# The Vanderbilt construction and the Hermiticity of the B matrix

## Question

**Conventions.** Hartree atomic units are used, with energies in $E_h$ and lengths in $a_0$. We work in one channel of angular momentum $l$, and every function is a reduced radial function, that is, $r$ times the radial factor of the orbital. Scalar products are antilinear in the first argument:

$$\langle f|g\rangle=\int_0^\infty f^*g\,dr,\qquad \langle f|g\rangle_R=\int_0^R f^*g\,dr ,$$

where $R$ is the core radius. The kinetic operator, the all-electron Hamiltonian and the local pseudo-Hamiltonian are

$$T=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2},\qquad H=T+V_{\rm AE},\qquad H_0=T+V_{\rm loc}.$$

A function is called *regular* if it equals $r^{l+1}$ times a function with two continuous derivatives on $0\le r\le R$. A prime denotes $d/dr$, and indices run from 1 to $n$.

**Premises.**

- **P1.** $V_{\rm AE}$ and $V_{\rm loc}$ are real multiplicative potentials. The functions $rV_{\rm AE}$ and $V_{\rm loc}$ are smooth inside the core, and the two potentials are equal and continuous for $r\ge R$.
- **P2.** The all-electron functions $\psi_i$ are regular solutions of $H\psi_i=\varepsilon_i\psi_i$ at real reference energies $\varepsilon_i$. They need not be normalisable.
- **P3.** Each pseudo-function $\phi_i$ is regular, equals $\psi_i$ for $r\ge R$, and has a continuous value and slope at $R$.
- **P4.** The matrix $B$ defined below is invertible.
- **P5.** The energies $\varepsilon_i$ are distinct.

**Definitions.**

$$\chi_i=(\varepsilon_i-H_0)\phi_i,\qquad B_{ij}=\langle\phi_i|\chi_j\rangle,\qquad \beta_i=\sum_j (B^{-1})_{ji}\,\chi_j, \tag{1}$$

$$V=\sum_{ij}B_{ij}\,|\beta_i\rangle\langle\beta_j|,\qquad Q_{ij}=\langle\psi_i|\psi_j\rangle_R-\langle\phi_i|\phi_j\rangle_R. \tag{2}$$

**To be shown.**

- **(I)** $(H_0+V)\phi_i=\varepsilon_i\phi_i$ for every $i$.
- **(II)** $B_{ij}-B_{ji}^*=(\varepsilon_i-\varepsilon_j)\,Q_{ij}$.
- **(III)** $V$ is Hermitian if and only if $Q_{ij}=0$ for all $i\ne j$.

Prove these statements by two independent methods, state what each method assumes, and evaluate both for a model of the Cu 3d channel at two energies.

## Preliminary: all the integrals exist

For $r>R$, P1 and P3 give $\chi_i=(\varepsilon_i-H)\psi_i$, which vanishes by P2. The value and slope of $\phi_i$ are continuous at $R$, so $T\phi_i$ contains no delta function there. At the origin, a regular function $r^{l+1}g$ gives

$$T\left(r^{l+1}g\right)=-\tfrac12\,r^{l+1}g''-(l+1)\,r^{l}g', \tag{3}$$

which is bounded. Each $\chi_i$, and hence each $\beta_i$, is therefore bounded and confined to the core. It follows that $B_{ij}=\langle\phi_i|\chi_j\rangle_R$ is finite even when $\phi_i$ is not normalisable, and that $V$ acts within the core. The definition (2) also shows that $Q$ is a Hermitian matrix, $Q_{ji}^*=Q_{ij}$.

## Route A: dual basis and Wronskian

This route takes the operator (2) as given and verifies its action through a dual basis. It then finds the asymmetry of $B$ from a boundary term at $r=R$.

### A1. The projectors are dual to the pseudo-functions

From the definitions (1),

$$\langle\phi_k|\beta_i\rangle=\sum_j\langle\phi_k|\chi_j\rangle\,(B^{-1})_{ji}=\sum_jB_{kj}(B^{-1})_{ji}=\delta_{ki}.$$

The index order $ji$ in the definition of $\beta_i$ is what makes this sum the matrix product $BB^{-1}$. Complex conjugation gives

$$\langle\beta_i|\phi_k\rangle=\delta_{ik}. \tag{4}$$

### A2. The operator reproduces the reference states

Apply $V$ to $\phi_k$. Equation (4) removes the sum over the second index, and the definition of $\beta_i$ removes the other:

$$V\phi_k=\sum_{ij}B_{ij}\,\beta_i\,\delta_{jk}=\sum_iB_{ik}\,\beta_i=\sum_j\chi_j\sum_i(B^{-1})_{ji}B_{ik}=\chi_k. \tag{5}$$

Since $\chi_k=(\varepsilon_k-H_0)\phi_k$, this is $(H_0+V)\phi_k=\varepsilon_k\phi_k$. **Statement (I) is proved.** No symmetry of $B$ has been used.

### A3. Green's identity on the core

For regular functions $f$ and $g$, define the Wronskian at the core radius,

$$W[f,g]=\left(f^*g'-f^{*\prime}g\right)_{r=R}.$$

Let $h$ stand for either $H$ or $H_0$. In the combination $f^*(hg)-(hf)^*g$ the centrifugal term and the potential cancel, because they are real and multiplicative. What remains is a total derivative:

$$f^*(hg)-(hf)^*g=-\tfrac12\left(f^*g''-f^{*\prime\prime}g\right)=-\tfrac12\frac{d}{dr}\left(f^*g'-f^{*\prime}g\right).$$

Both functions vanish at the origin and have bounded slopes, so the lower limit contributes nothing to the integral from 0 to $R$. Hence

$$\langle f|hg\rangle_R-\langle hf|g\rangle_R=-\tfrac12W[f,g]. \tag{6}$$

### A4. The all-electron pair

Put $h=H$, $f=\psi_i$ and $g=\psi_j$ in (6). The energies are real, so the left side is $(\varepsilon_j-\varepsilon_i)\langle\psi_i|\psi_j\rangle_R$. Therefore

$$(\varepsilon_i-\varepsilon_j)\,\langle\psi_i|\psi_j\rangle_R=\tfrac12W[\psi_i,\psi_j]. \tag{7}$$

For different energies, the overlap of two all-electron solutions inside the core is thus fixed by their values and slopes on its surface.

### A5. The pseudo pair

Write out the two matrix elements that are to be compared:

$$B_{ij}=\varepsilon_j\langle\phi_i|\phi_j\rangle_R-\langle\phi_i|H_0\phi_j\rangle_R,$$

$$B_{ji}^*=\langle\chi_i|\phi_j\rangle_R=\varepsilon_i\langle\phi_i|\phi_j\rangle_R-\langle H_0\phi_i|\phi_j\rangle_R .$$

Subtract them and use (6) with $h=H_0$:

$$B_{ij}-B_{ji}^*=-(\varepsilon_i-\varepsilon_j)\langle\phi_i|\phi_j\rangle_R+\tfrac12W[\phi_i,\phi_j]. \tag{8}$$

By P3, $\phi_i$ and $\psi_i$ have the same value and slope at $R$, so $W[\phi_i,\phi_j]=W[\psi_i,\psi_j]$. Equation (7) then replaces the Wronskian in (8) by the all-electron overlap:

$$\boxed{B_{ij}-B_{ji}^*=(\varepsilon_i-\varepsilon_j)\left(\langle\psi_i|\psi_j\rangle_R-\langle\phi_i|\phi_j\rangle_R\right)=(\varepsilon_i-\varepsilon_j)\,Q_{ij}.}$$

**Statement (II) is proved.** For $i=j$ it says that $B_{ii}$ is real, whatever the value of $Q_{ii}$.

### A6. From the matrix to the operator

Take the adjoint of $V$ in (2) and exchange the summation indices. This gives $V^\dagger=\sum_{ij}B_{ji}^*|\beta_i\rangle\langle\beta_j|$, and with (II)

$$V-V^\dagger=\sum_{ij}(\varepsilon_i-\varepsilon_j)\,Q_{ij}\,|\beta_i\rangle\langle\beta_j| . \tag{9}$$

If the off-diagonal $Q_{ij}$ vanish, every term of (9) vanishes, because the diagonal terms carry the factor $\varepsilon_i-\varepsilon_i$. Then $V$ is Hermitian.

Conversely, suppose that $V=V^\dagger$. The matrix element of (9) between $\phi_i$ and $\phi_j$ is, by the duality (4), $(\varepsilon_i-\varepsilon_j)Q_{ij}$, and it must be zero. By P5 the energy difference is non-zero for $i\neq j$, so $Q_{ij}=0$. **Statement (III) is proved.**

## Route B: interpolation by a determinant and difference functions

This route constructs the operator as the solution of an interpolation problem. It then splits $B$ into a Hermitian matrix and a term containing $Q$, working with the differences $\psi_i-\phi_i$. It uses neither the duality (4) nor a Wronskian.

### B1. The interpolation problem has at most one solution

We seek a linear operator $X$ with two properties:

- **(a)** $X\phi_k=\chi_k$ for every $k$.
- **(b)** $Xf=0$ whenever $\langle\chi_j|f\rangle=0$ for all $j$.

Property (a) is statement (I) for $X$. Property (b) makes $X$ separable, since $Xf$ then depends on $f$ through the $n$ numbers $v_j=\langle\chi_j|f\rangle$.

Define $G_{jk}=\langle\chi_j|\phi_k\rangle$. Then $G=B^\dagger$, which is invertible by P4. For a given $f$, the linear system

$$\sum_kG_{jk}\,c_k=v_j$$

has a unique solution $c$. The remainder $f-\sum_kc_k\phi_k$ is orthogonal to every $\chi_j$, so $X$ annihilates it by (b). Property (a) then gives

$$\sum_k\chi_k(r)\,c_k=(Xf)(r).$$

At each $r$, these $n+1$ equations say that a square matrix of order $n+1$ annihilates the non-zero column $(c_1,\dots,c_n,-1)$. Its determinant must vanish:

$$\det\begin{pmatrix}G&v\\ \chi(r)&(Xf)(r)\end{pmatrix}=0 .$$

Here $v$ is the column of the $v_j$ and $\chi(r)$ is the row of the $\chi_k(r)$. The corner element enters the determinant linearly, with cofactor $\det G$. Solving for it gives

$$(Xf)(r)=-\frac{1}{\det G}\,\det\begin{pmatrix}G&v\\ \chi(r)&0\end{pmatrix}. \tag{10}$$

Any operator with properties (a) and (b) must therefore be the one given by (10).

### B2. The determinant solves the problem

The right side of (10) is linear in $v$, and hence in $f$. It vanishes for $v=0$, which is property (b).

For $f=\phi_k$, the column $v$ is the $k$-th column of $G$. Subtract the $k$-th column of the bordered matrix from its last column, an operation that leaves the determinant unchanged. The last column becomes $(0,\dots,0,-\chi_k(r))$, so the determinant equals $-\chi_k(r)\det G$. Equation (10) then gives $X\phi_k=\chi_k$, which is property (a).

### B3. The solution is Vanderbilt's operator

By the Schur formula for a block matrix with an invertible block $G$, the bordered determinant in (10) equals $-\det G\;\chi(r)\,G^{-1}v$. Thus

$$X=\sum_{jk}|\chi_j\rangle\,(G^{-1})_{jk}\,\langle\chi_k| . \tag{11}$$

Now insert the definition of the $\beta_i$ into (2). The coefficient of $|\chi_j\rangle\langle\chi_k|$ in $V$ is

$$\sum_{im}(B^{-1})_{ji}\,B_{im}\,(B^{-1})_{km}^*=\left[B^{-1}B\,(B^{-1})^\dagger\right]_{jk}=(G^{-1})_{jk}.$$

Hence $V=X$, and property (a) holds for $V$. **Statement (I) is proved**, together with the uniqueness of $V$ among operators that have properties (a) and (b).

### B4. Difference functions

Introduce

$$d_i=\psi_i-\phi_i,\qquad U=V_{\rm loc}-V_{\rm AE}=H_0-H .$$

Both vanish for $r\ge R$. By P3 each $d_i$ is regular and has a continuous slope on the whole half-line. It is therefore a square-integrable function in the domain on which $H$ is Hermitian.

Substitute $H_0=H+U$ and $\phi_j=\psi_j-d_j$ in the definition of $\chi_j$. The term $(\varepsilon_j-H)\psi_j$ is zero, which leaves

$$\chi_j=(H-\varepsilon_j)\,d_j-U\phi_j . \tag{12}$$

We shall need to move $H$ from $d_j$ onto $\psi_i$, although $\psi_i$ may not be normalisable. Multiply $\psi_i$ by a smooth function that equals 1 out to some radius beyond $R$ and vanishes at large $r$. The product lies in the domain of $H$, and no integral containing $d_j$ or $Hd_j$ is changed. The Hermiticity of $H$ then gives

$$\langle\psi_i|Hd_j\rangle=\langle H\psi_i|d_j\rangle=\varepsilon_i\langle\psi_i|d_j\rangle . \tag{13}$$

### B5. A Hermitian matrix contained in B

Take the scalar product of (12) with $\phi_i$, and write $\phi_i=\psi_i-d_i$ in the first term. With (13),

$$B_{ij}=(\varepsilon_i-\varepsilon_j)\langle\psi_i|d_j\rangle+\varepsilon_j\langle d_i|d_j\rangle-\langle d_i|H|d_j\rangle-\langle\phi_i|U|\phi_j\rangle .$$

The same substitution in the definition of $Q$ cancels $\langle\psi_i|\psi_j\rangle_R$ and gives

$$Q_{ij}=\langle\psi_i|d_j\rangle+\langle d_i|\psi_j\rangle-\langle d_i|d_j\rangle . \tag{14}$$

Form the combination $D_{ij}=B_{ij}+\varepsilon_jQ_{ij}$. The terms $\varepsilon_j\langle\psi_i|d_j\rangle$ cancel, and so do the terms $\varepsilon_j\langle d_i|d_j\rangle$:

$$D_{ij}=\varepsilon_i\langle\psi_i|d_j\rangle+\varepsilon_j\langle d_i|\psi_j\rangle-\langle d_i|H|d_j\rangle-\langle\phi_i|U|\phi_j\rangle . \tag{15}$$

Exchange $i$ and $j$ and take the complex conjugate. The first two terms turn into each other, and each of the last two is unchanged because $H$ and $U$ are Hermitian. Hence $D=D^\dagger$.

Let $E$ be the real diagonal matrix of the $\varepsilon_i$. Then $B=D-QE$, and since $D$ and $Q$ are Hermitian, $B^\dagger=D-EQ$. Subtraction gives

$$\boxed{B-B^\dagger=EQ-QE.} \tag{16}$$

The $ij$ element of this commutator is $(\varepsilon_i-\varepsilon_j)Q_{ij}$. **Statement (II) is proved.**

### B6. The Hermiticity criterion

The $\chi_j$ are linearly independent. Indeed, if $\sum_ja_j\chi_j=0$, the scalar products with the $\phi_i$ give $Ba=0$, and $a=0$ follows from P4. The $n^2$ operators $|\chi_j\rangle\langle\chi_k|$ are then linearly independent too, so two expansions of the form (11) are equal precisely when their coefficient matrices are equal.

The coefficient matrix of $V$ is $G^{-1}=(B^\dagger)^{-1}$, and that of $V^\dagger$ is its adjoint, $B^{-1}$. With (16),

$$V=V^\dagger\iff B=B^\dagger\iff EQ=QE .$$

A matrix commutes with a diagonal matrix whose entries are distinct if and only if it is itself diagonal. By P5, $V$ is therefore Hermitian if and only if $Q$ is diagonal. **Statement (III) is proved.**

## What each route assumes

| Ingredient | Route A | Route B |
|---|---|---|
| Form of $V$ | Given, then verified | Derived from (a) and (b) |
| Kinetic energy | Its second-order differential form, in (6) | Part of a Hermitian $H$, in (13) and (15) |
| Potentials (P1) | Real and multiplicative, so they cancel in (6) | $U$ is Hermitian and confined to the core |
| Regularity | Removes the boundary term at the origin | Needed for $d_i$ to lie in the domain of $H$ |
| Matching (P3) | Makes the two Wronskians equal | Confines $d_i$ and keeps its slope continuous |
| Invertible $B$ (P4) | The dual basis exists | $\det G\ne0$, and the $\chi_j$ are independent |
| Distinct energies (P5) | Division by $\varepsilon_i-\varepsilon_j$ | A matrix commuting with $E$ is diagonal |

**Shared premises.** Both routes need real reference energies and one all-electron Hamiltonian for all of them. Neither uses P4 to prove (II), so that identity also holds for a singular $B$, for which the $\beta_i$ are undefined. Both use P5 in the last step alone. Without it, the criterion reads $(\varepsilon_i-\varepsilon_j)Q_{ij}=0$ for all $i$ and $j$.

**Particular to Route A.** The matching condition enters the proof of (II) through the equality of two Wronskians. Suppose that the matching at $R$ in P3 is dropped, the $\phi_i$ remaining regular, with $\chi_i$ and $B$ defined on $r<R$ and the slopes taken from inside. Equations (7) and (8) still hold, and they combine to give

$$B_{ij}-B_{ji}^*=(\varepsilon_i-\varepsilon_j)Q_{ij}+\tfrac12\left(W[\phi_i,\phi_j]-W[\psi_i,\psi_j]\right). \tag{17}$$

Route A thus gives the effect of a mismatch at $R$, but it relies on the explicit form of $T$.

**Particular to Route B.** Steps B5 and B6 do not use the differential form of $T$. They hold for any Hermitian $H$ and $U$, finite matrices included, provided that (13) holds, the scalar products are finite and $Q$ is defined by (14). The uniqueness found in B1 rests on the additional requirement (b).

**Requirement (b) does not cause the asymmetry.** Let $Y$ be any operator acting within the core that satisfies $Y\phi_j=\chi_j$. Then $\langle\phi_i|Y|\phi_j\rangle=B_{ij}$, so a Hermitian $Y$ implies a Hermitian $B$. If some off-diagonal $Q_{ij}$ is non-zero, no Hermitian operator of this kind reproduces all the pairs $(\varepsilon_i,\phi_i)$ in an ordinary eigenvalue equation.

**A generalised equation removes the condition on Q.** Define the Hermitian operators

$$V_D=\sum_{ij}D_{ij}|\beta_i\rangle\langle\beta_j|,\qquad S=1+\sum_{ij}Q_{ij}|\beta_i\rangle\langle\beta_j| .$$

Equations (4) and (5) give $V_D\phi_k=\chi_k+\varepsilon_k\sum_iQ_{ik}\beta_i$. Adding $H_0\phi_k$, we obtain for any $Q$

$$(H_0+V_D)\,\phi_k=\varepsilon_kS\,\phi_k . \tag{18}$$

## Model of the Cu 3d channel at two energies

### The model

Take $l=2$ and $n=2$. The all-electron potential is modelled by $V_{\rm AE}=-Z/r$, with an assumed effective charge $Z$ = 9 and an assumed core radius $R$ = 1.5 $a_0$. The local potential is assumed constant inside the core, $V_{\rm loc}=-Z/R$, so that it joins $V_{\rm AE}$ continuously. All the numbers below belong to this model and are not properties of copper.

The reference states are the 3d and 4d levels of this Coulomb potential, $\psi_i=r^3g_i(r)$, with

$$g_1=N_1e^{-Zr/3},\qquad g_2=N_2\left(1-\frac{Zr}{12}\right)e^{-Zr/4}.$$

The constants $N_1^2=(2Z/3)^7/6!$ and $N_2^2=9\,(Z/2)^7/(2\cdot6!)$, with positive roots, normalise them over all $r$. The energies are $\varepsilon_1=-Z^2/18$ = −4.500 $E_h$ and $\varepsilon_2=-Z^2/32$ = −2.531 $E_h$.

With $s=r^2-R^2$, choose inside the core

$$\phi_i=r^3P_i(s),\qquad P_i=p_i+q_is+w_is^2+t_is^3 .$$

Matching the value and the first two derivatives of $g_i$ at $R$ satisfies P3 and fixes

$$p_i=g_i(R),\qquad q_i=\frac{g_i'(R)}{2R},\qquad w_i=\frac{g_i''(R)-g_i'(R)/R}{8R^2}.$$

The coefficient $t_i$ remains free, because $s^3$ and its first two derivatives vanish at $R$. In atomic units the fixed coefficients are:

| $i$ | $p_i$ | $q_i$ | $w_i$ |
|---|---|---|---|
| 1 | 0.2190 | −0.2190 | 0.1339 |
| 2 | −0.06537 | −0.08171 | 0.08874 |

Equation (3) with $l=2$ and $d/dr=2r\,d/ds$ gives, for $r<R$,

$$\chi_i=r^3\left[\left(\varepsilon_i+\frac ZR\right)P_i+7\frac{dP_i}{ds}+2(s+R^2)\frac{d^2P_i}{ds^2}\right].$$

All the functions are real, so $B$ is Hermitian when $B_{12}=B_{21}$.

### Two choices of pseudo-functions

**Set 1** has $t_1=t_2=0$. **Set 2** keeps $t_1=0$ and uses $t_2$ to remove $Q_{12}$. The overlap $\langle\phi_1|\phi_2\rangle_R$ is linear in $t_2$, so the required value is

$$t_2=\frac{Q_{12}^{\text{(set 1)}}}{\langle\phi_1|r^3s^3\rangle_R},$$

which is −0.3268 in atomic units. Direct integration of the definitions (1) and (2) gives:

| Quantity | Set 1 | Set 2 |
|---|---|---|
| $B_{11}$ ($E_h$) | -1.1773 | -1.1773 |
| $B_{12}$ ($E_h$) | -0.6325 | -0.9073 |
| $B_{21}$ ($E_h$) | -0.1692 | -0.9073 |
| $B_{22}$ ($E_h$) | -0.0833 | -2.1697 |
| $\det B$ ($E_h^2$) | −0.00893 | 1.73 |
| $Q_{11}$ | 0.3694 | 0.3694 |
| $Q_{12}$ | 0.2353 | 0 |
| $Q_{22}$ | 0.1382 | -0.2294 |

Both determinants are non-zero, so P4 holds and each set defines an operator that reproduces its two reference states. For set 1, the asymmetry read from the table is $B_{12}-B_{21}$ = -0.4633 $E_h$. Statement (II) predicts $\Delta=(\varepsilon_1-\varepsilon_2)Q_{12}$ = -0.4633 $E_h$, in agreement.

The coefficient $t_2$ leads continuously from set 1 to set 2, and the figure follows $B_{12}$, $B_{21}$ and $(\varepsilon_1-\varepsilon_2)Q_{12}$ as it varies, with $t_1=0$, $Z$ = 9 and $R$ = 1.5 $a_0$ held fixed. All three are linear in $t_2$, and by (II) the third equals the difference $B_{12}-B_{21}$ throughout. The two matrix elements therefore cross only where $Q_{12}$ passes through zero, at the value $t_2$ = −0.3268 of set 2.

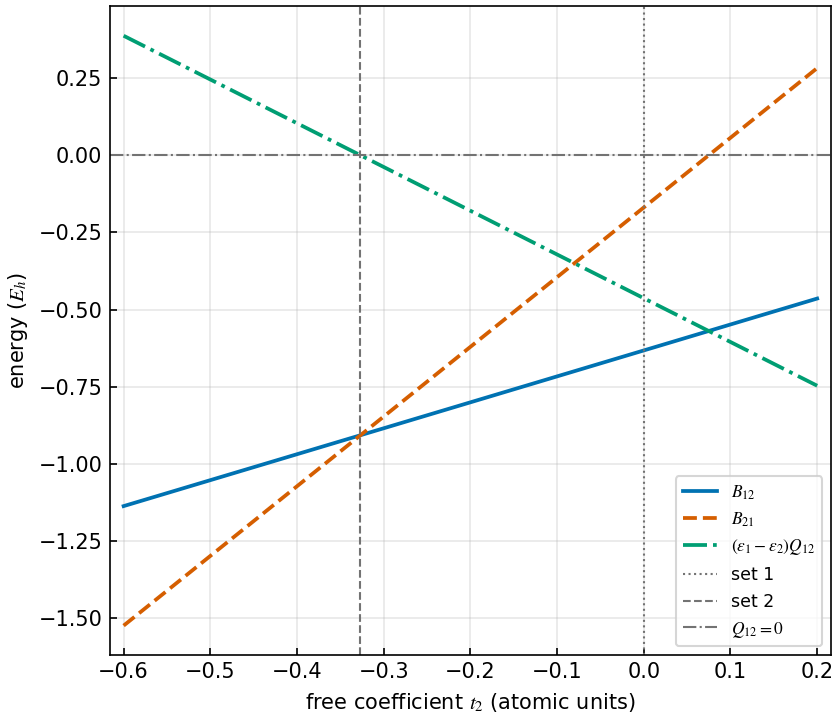

### Check by Route A

The values and slopes at $R$ give $\tfrac12W[\psi_1,\psi_2]$ = -0.5504 $E_h$. By (7) this corresponds to the overlap $\langle\psi_1|\psi_2\rangle_R$ = 0.2796. The pseudo-overlap of set 1 is $\langle\phi_1|\phi_2\rangle_R$ = 0.0442. Equation (8) then gives $B_{12}-B_{21}$ = -0.4633 $E_h$, without the use of either $\chi_i$.

### Check by Route B

For set 1, the four quantities in (15) are:

| Quantity | Value ($E_h$) |
|---|---|
| $\varepsilon_1\langle\psi_1\vert d_2\rangle$ | -0.9005 |
| $\varepsilon_2\langle d_1\vert\psi_2\rangle$ | -0.3372 |
| $\langle d_1\vert H\vert d_2\rangle$ | -0.2252 |
| $\langle\phi_1\vert U\vert\phi_2\rangle$ | 0.2158 |

They combine to $D_{12}=D_{21}$ = -1.2282 $E_h$. This single number yields both off-diagonal elements of $B$: $B_{12}=D_{12}-\varepsilon_2Q_{12}$ = -0.6325 $E_h$ and $B_{21}=D_{12}-\varepsilon_1Q_{12}$ = -0.1692 $E_h$. Both agree with the direct integrals.

### Consequences for the two sets

For set 1, equation (9) becomes

$$V-V^\dagger=\Delta\left(|\beta_1\rangle\langle\beta_2|-|\beta_2\rangle\langle\beta_1|\right),$$

so $V$ is not Hermitian. Replacing it by its Hermitian part $V_{\rm s}=V-\tfrac12(V-V^\dagger)$ destroys property (I). By (4),

$$(H_0+V_{\rm s}-\varepsilon_1)\,\phi_1=\tfrac12\Delta\,\beta_2 ,$$

and this residual has the norm 2.53 $E_h$. A Hermitian formulation that keeps the functions of set 1 is the generalised equation (18).

For set 2, $Q_{12}=0$ and $B_{12}=B_{21}$, so $V$ is Hermitian and reproduces both reference states. Neither $Q_{11}$ nor $Q_{22}$ vanishes in this set. Conservation of the individual norms is therefore not necessary for Hermiticity: at two distinct energies, the necessary and sufficient condition is $\langle\phi_1|\phi_2\rangle_R=\langle\psi_1|\psi_2\rangle_R$.